\section{An upper bound on the curvature of a bilayer strip}

Two bonded layers whose stress-free lengths differ bend into an arc. We derive the curvature of such a strip and show that, at fixed total thickness and misfit strain, it has a maximum whose value does not depend on the elastic moduli. The moduli decide how the thickness must be divided between the layers to reach this maximum.

\subsection{Premises and conventions}

The axis of the strip is $x$, its width lies along $y$, and $z$ is measured from the interface along the normal. Layer 1 occupies $-h_1<z<0$ and layer 2 occupies $0<z<h_2$, with $h_1,h_2>0$. The total thickness is $h=h_1+h_2$. We make four assumptions.

\begin{enumerate}
\item Each layer is homogeneous and linearly elastic, with Young's modulus $E_i>0$ along $x$. The layers have the same width and are bonded without slip. The surfaces and the interface carry no stress of their own.
\item The strip is narrow, by which we mean that the stress is taken to be uniaxial: $\sigma=\sigma_{xx}$ is its sole nonzero component.
\item Cross sections remain plane and normal to the axis, and the state is uniform along the strip, so that the end regions are not described. Strains are treated to first order, while the rotation accumulated along the strip may be large.
\item No external force or moment acts on the strip.
\end{enumerate}

All strains are measured from the stress-free length of layer 2. The stress-free length of layer 1 is $1+e$ times that length, which defines the misfit strain $e$. It is uniform in the layer, and $0<|e|\ll1$. The curvature $\kappa$ is counted positive when the centre of curvature lies on the side of layer 2.

\subsection{Strain, stress and equilibrium}

Consider two cross sections separated by a reference length $ds$. After deformation they enclose an angle $\kappa\,ds$, and the fibre between them at the interface has length $(1+\varepsilon_0)\,ds$. Since the sections remain plane, a fibre at height $z$ is shorter than this by $z\kappa\,ds$. Its total strain is therefore
\begin{equation}
\varepsilon(z)=\varepsilon_0-\kappa z .
\label{eq:bl-strain}
\end{equation}
The interface has radius $(1+\varepsilon_0)/|\kappa|$, which to leading order in the strain is $R=1/|\kappa|$. The absence of slip is expressed by the use of one function $\varepsilon(z)$ for both layers.

Stress arises from the difference between the total strain and the stress-free strain, which is $e$ in layer 1 and zero in layer 2. Hooke's law gives
\begin{equation}
\sigma(z)=
\begin{cases}
E_1(\varepsilon_0-\kappa z-e), & -h_1<z<0,\\
E_2(\varepsilon_0-\kappa z), & 0<z<h_2 .
\end{cases}
\label{eq:bl-stress}
\end{equation}

Cut the strip at any cross section. No external load acts on either piece, so the force $N$ and the moment $M$ transmitted through the cut, both taken per unit width, must vanish:
\begin{equation}
N=\int_{-h_1}^{h_2}\sigma\,dz=0,
\qquad
M=\int_{-h_1}^{h_2}\sigma z\,dz=0 .
\label{eq:bl-balance}
\end{equation}
Because $N=0$, the moment is the same about every height, and we are free to take it about the interface. Let $E(z)$ equal $E_1$ in layer 1 and $E_2$ in layer 2, and introduce its first three moments,
\begin{align}
A&=\int_{-h_1}^{h_2}E\,dz=E_1h_1+E_2h_2, \label{eq:bl-A}\\
B&=\int_{-h_1}^{h_2}Ez\,dz=\tfrac12\left(E_2h_2^2-E_1h_1^2\right), \label{eq:bl-B}\\
D&=\int_{-h_1}^{h_2}Ez^2\,dz=\tfrac13\left(E_1h_1^3+E_2h_2^3\right). \label{eq:bl-D}
\end{align}
The misfit term $-E_1e$ in Eq.~\eqref{eq:bl-stress} contributes $-E_1h_1e$ to the force and $+\tfrac12E_1h_1^2e$ to the moment, the sign changing because $z<0$ in layer 1. The two conditions \eqref{eq:bl-balance} become
\begin{align}
A\varepsilon_0-B\kappa&=E_1h_1e, \label{eq:bl-force}\\
B\varepsilon_0-D\kappa&=-\tfrac12E_1h_1^2e . \label{eq:bl-moment}
\end{align}

\subsection{The curvature}

To eliminate $\varepsilon_0$, multiply Eq.~\eqref{eq:bl-force} by $B$ and subtract $A$ times Eq.~\eqref{eq:bl-moment}:
\begin{equation}
(AD-B^2)\,\kappa=E_1h_1e\left(B+\tfrac12Ah_1\right).
\label{eq:bl-elim}
\end{equation}
In the bracket on the right the terms in $E_1h_1^2$ cancel, leaving
\begin{equation}
B+\tfrac12Ah_1=\tfrac12\left(E_2h_2^2+E_2h_1h_2\right)=\tfrac12E_2h_2h .
\end{equation}
For the coefficient on the left, write $\Delta=12(AD-B^2)$ and expand:
\begin{align}
\Delta&=4(E_1h_1+E_2h_2)(E_1h_1^3+E_2h_2^3)-3(E_2h_2^2-E_1h_1^2)^2 \nonumber\\
&=E_1^2h_1^4+E_2^2h_2^4+E_1E_2h_1h_2\left(4h_1^2+6h_1h_2+4h_2^2\right).
\label{eq:bl-Delta}
\end{align}
Every term of the last line is positive. Hence $\Delta>0$, the linear system has a unique solution, and Eq.~\eqref{eq:bl-elim} yields Timoshenko's formula,
\begin{equation}
\kappa=\frac{6E_1E_2h_1h_2h}{\Delta}\,e .
\label{eq:bl-kappa}
\end{equation}
The curvature has the sign of $e$: the layer with the greater stress-free length lies on the outside of the arc. For $h_1/h_2\to0$ at fixed moduli, the leading term of $\Delta$ is $E_2^2h_2^4$, and Eq.~\eqref{eq:bl-kappa} reduces to Stoney's form $\kappa\simeq6E_1h_1e/(E_2h_2^2)$. At fixed $h$ the curvature thus tends to zero as layer 1 is thinned away. It does so too as layer 2 is thinned away, since Eq.~\eqref{eq:bl-kappa} is symmetric in the layer indices.

\subsection{The bound}

The maximum between these two limits is found by completing a square. We have
\begin{equation}
E_1^2h_1^4+E_2^2h_2^4=\left(E_1h_1^2-E_2h_2^2\right)^2+2E_1E_2h_1^2h_2^2 .
\end{equation}
When this is inserted in Eq.~\eqref{eq:bl-Delta}, the last term raises $6h_1h_2$ to $8h_1h_2$ in the bracket, which becomes $4(h_1+h_2)^2=4h^2$. Therefore
\begin{equation}
\Delta=\left(E_1h_1^2-E_2h_2^2\right)^2+4E_1E_2h_1h_2h^2 .
\label{eq:bl-square}
\end{equation}
Multiply Eq.~\eqref{eq:bl-kappa} by $h$ and divide its numerator and denominator by $4E_1E_2h_1h_2h^2$. The result is
\begin{equation}
\kappa h=\frac{3e}{2}\,\frac{1}{1+q^2},
\qquad
q=\frac{E_1h_1^2-E_2h_2^2}{2h\sqrt{E_1E_2h_1h_2}} .
\label{eq:bl-q}
\end{equation}
The modulus ratio and the thickness ratio enter through the single real number $q$. Since $q^2\ge0$, every strip that satisfies premises 1--4 obeys
\begin{equation}
|\kappa|\,h\le\frac32\,|e|,
\qquad\text{that is,}\qquad
R\ge R_{\min}=\frac{2h}{3|e|} .
\label{eq:bl-bound}
\end{equation}
Equality holds if and only if $q=0$, or
\begin{equation}
E_1h_1^2=E_2h_2^2 .
\label{eq:bl-opt}
\end{equation}
For any pair of positive moduli this condition is met by one division of the total thickness,
\begin{equation}
\frac{h_1}{h}=\frac{1}{1+\sqrt{E_1/E_2}} ,
\label{eq:bl-fraction}
\end{equation}
in which the more compliant layer is the thicker one. The bound is therefore attained for every modulus ratio, and the factor $3/2$ cannot be lowered.

Equation~\eqref{eq:bl-q} gives the scaled curvature $\kappa h/e$ as a function of the thickness ratio $h_1/h_2$, plotted here for $E_1/E_2=1$, $10$ and $100$. As layer 1 is made stiffer, the maximum moves to the smaller ratio $h_1/h_2=\sqrt{E_2/E_1}$, but its height remains $3/2$. On either side the curvature falls toward zero as one of the layers is thinned away.

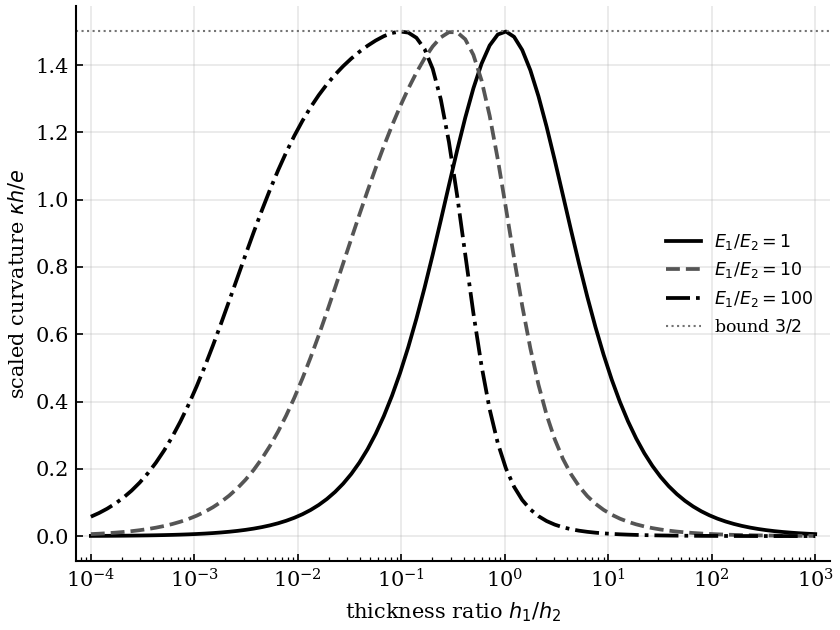

The bound also shows that the solution is consistent with the premise of small strain. Equations~\eqref{eq:bl-A} and \eqref{eq:bl-B} imply $|B|\le Ah/2$ and $E_1h_1\le A$, so Eq.~\eqref{eq:bl-force} gives $|\varepsilon_0|\le|e|+|\kappa|h/2\le7|e|/4$. The strain \eqref{eq:bl-strain} is then bounded by a fixed multiple of $|e|$, however different the moduli are.

\subsection{The state of greatest curvature}

Condition \eqref{eq:bl-opt} is the statement $B=0$. The modulus-weighted centroid of the cross section, at height $B/A$, then lies in the interface. Equation~\eqref{eq:bl-force} reduces to $\varepsilon_0=E_1h_1e/A$, and with $E_1h_1=E_2h_2^2/h_1$ this is $\varepsilon_0=eh_2/h$. Inserting this value and $\kappa=3e/(2h)$ in Eq.~\eqref{eq:bl-stress} gives
\begin{equation}
\sigma(z)=
\begin{cases}
-\dfrac{E_1e}{h}\left(h_1+\tfrac32z\right), & -h_1<z<0,\\[2ex]
\dfrac{E_2e}{h}\left(h_2-\tfrac32z\right), & 0<z<h_2 .
\end{cases}
\label{eq:bl-optstress}
\end{equation}
The layers carry the forces $-E_1eh_1^2/(4h)$ and $+E_2eh_2^2/(4h)$ per unit width, which cancel by Eq.~\eqref{eq:bl-opt}. In each layer the stress at the free face is opposite in sign to the stress at the interface and half as large.

The stress passes through zero at $z=-2h_1/3$ and at $z=2h_2/3$. These two fibres have their stress-free lengths, so their total strains differ by $e$. Their separation is $2h/3$ whatever the moduli. The strain gradient between them, which is the magnitude of the curvature, is $|e|$ divided by $2h/3$, and this accounts for the factor $3/2$ in Eq.~\eqref{eq:bl-bound}.

To find how much curvature is lost away from the optimum, let
\begin{equation}
r=\frac{h_1}{h_2}\sqrt{\frac{E_1}{E_2}}
\end{equation}
be the thickness ratio divided by its optimal value. Then $E_1h_1^2-E_2h_2^2=\sqrt{E_1E_2}\,h_1h_2\,(r-1/r)$, and
\begin{equation}
q^2=\frac{h_1h_2}{4h^2}\left(r-\frac1r\right)^2\le\frac1{16}\left(r-\frac1r\right)^2 ,
\label{eq:bl-width}
\end{equation}
where we used $h_1h_2\le h^2/4$. For $1/2\le r\le2$ this gives $q^2\le9/64$. A thickness ratio within a factor of two of the optimum therefore produces at least the fraction $64/73$ of the greatest curvature, for every modulus ratio.

\subsection{Cubic layers and equibiaxial misfit}

Let the layers be cubic crystals with $x$ along $[100]$ and $z$ along $[001]$, and let $u$ denote the elastic strain along $x$. Under uniaxial stress the two transverse elastic strains have a common value $u_\perp$, fixed by $C_{12}u+(C_{11}+C_{12})u_\perp=0$. Substitution in $\sigma=C_{11}u+2C_{12}u_\perp$ gives the modulus to be used above,
\begin{equation}
E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .
\label{eq:bl-E}
\end{equation}

The derivation carries over to a free plate with the same misfit $e$ along $x$ and $y$, if premises 2 and 3 are replaced by those of linear plate theory: $\sigma_{zz}=0$, normals that stay straight and normal, and in-plane strains linear in the displacements. Take both in-plane strains to be given by Eq.~\eqref{eq:bl-strain}, so that both in-plane elastic strains equal $u$. The condition $\sigma_{zz}=0$ makes the normal elastic strain $-2C_{12}u/C_{11}$, whence $\sigma_{xx}=\sigma_{yy}=Yu$ with the biaxial modulus
\begin{equation}
Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:bl-Y}
\end{equation}
The force and moment balances in each direction are Eqs.~\eqref{eq:bl-force} and \eqref{eq:bl-moment} with $Y_i$ in place of $E_i$. The two equal curvatures of the plate thus obey the same bound \eqref{eq:bl-bound}, with equality for $Y_1h_1^2=Y_2h_2^2$.

\subsection{Illustration: a rolled-up SiGe/Si ribbon}

Consider a released $(001)$ ribbon with its axis along $[100]$ and total thickness $h=10$~nm, modelled as a narrow strip under premises 1--4. Layer 1 is $\mathrm{Si}_{1-c}\mathrm{Ge}_c$ with $c=0.3$, and layer 2 is silicon. The compiled elastic constants are $C_{11}=165.64$~GPa and $C_{12}=63.94$~GPa for silicon (Oses 2018), and $C_{11}=129$~GPa and $C_{12}=48$~GPa for germanium (R{\aa}sander 2015). We assume that these bulk constants apply to the thin layers, that those of the alloy are linear in $c$, and that the misfit is $e=1.2\,\%$. The results are those of the model so defined.

Equation~\eqref{eq:bl-E} gives $E_1=121.9$~GPa and $E_2=130.0$~GPa. Since $e>0$, the ribbon rolls up with the silicon on the inside. By Eq.~\eqref{eq:bl-bound} its radius cannot be less than
\begin{equation}
R_{\min}=\frac{2h}{3e}=556\ \mathrm{nm},
\end{equation}
at which one full turn takes a length of 3.49~$\mu$m. Equation~\eqref{eq:bl-fraction} shows that this radius is reached for $h_1=5.08$~nm and $h_2=4.92$~nm. The stresses on the two sides of the interface then follow from Eq.~\eqref{eq:bl-optstress}: $-743$~MPa in the alloy, which is compressed there, and $+768$~MPa in the silicon.

If the same total thickness is divided instead into $h_1=2$~nm of alloy and $h_2=8$~nm of silicon, Eq.~\eqref{eq:bl-q} gives $q=-0.778$. The radius grows to $R=(1+q^2)R_{\min}=892$~nm, and the curvature is $62.3\,\%$ of the bound. A radius below 556~nm requires a thinner ribbon or a larger misfit, since no choice of the moduli or of the thickness ratio can produce it.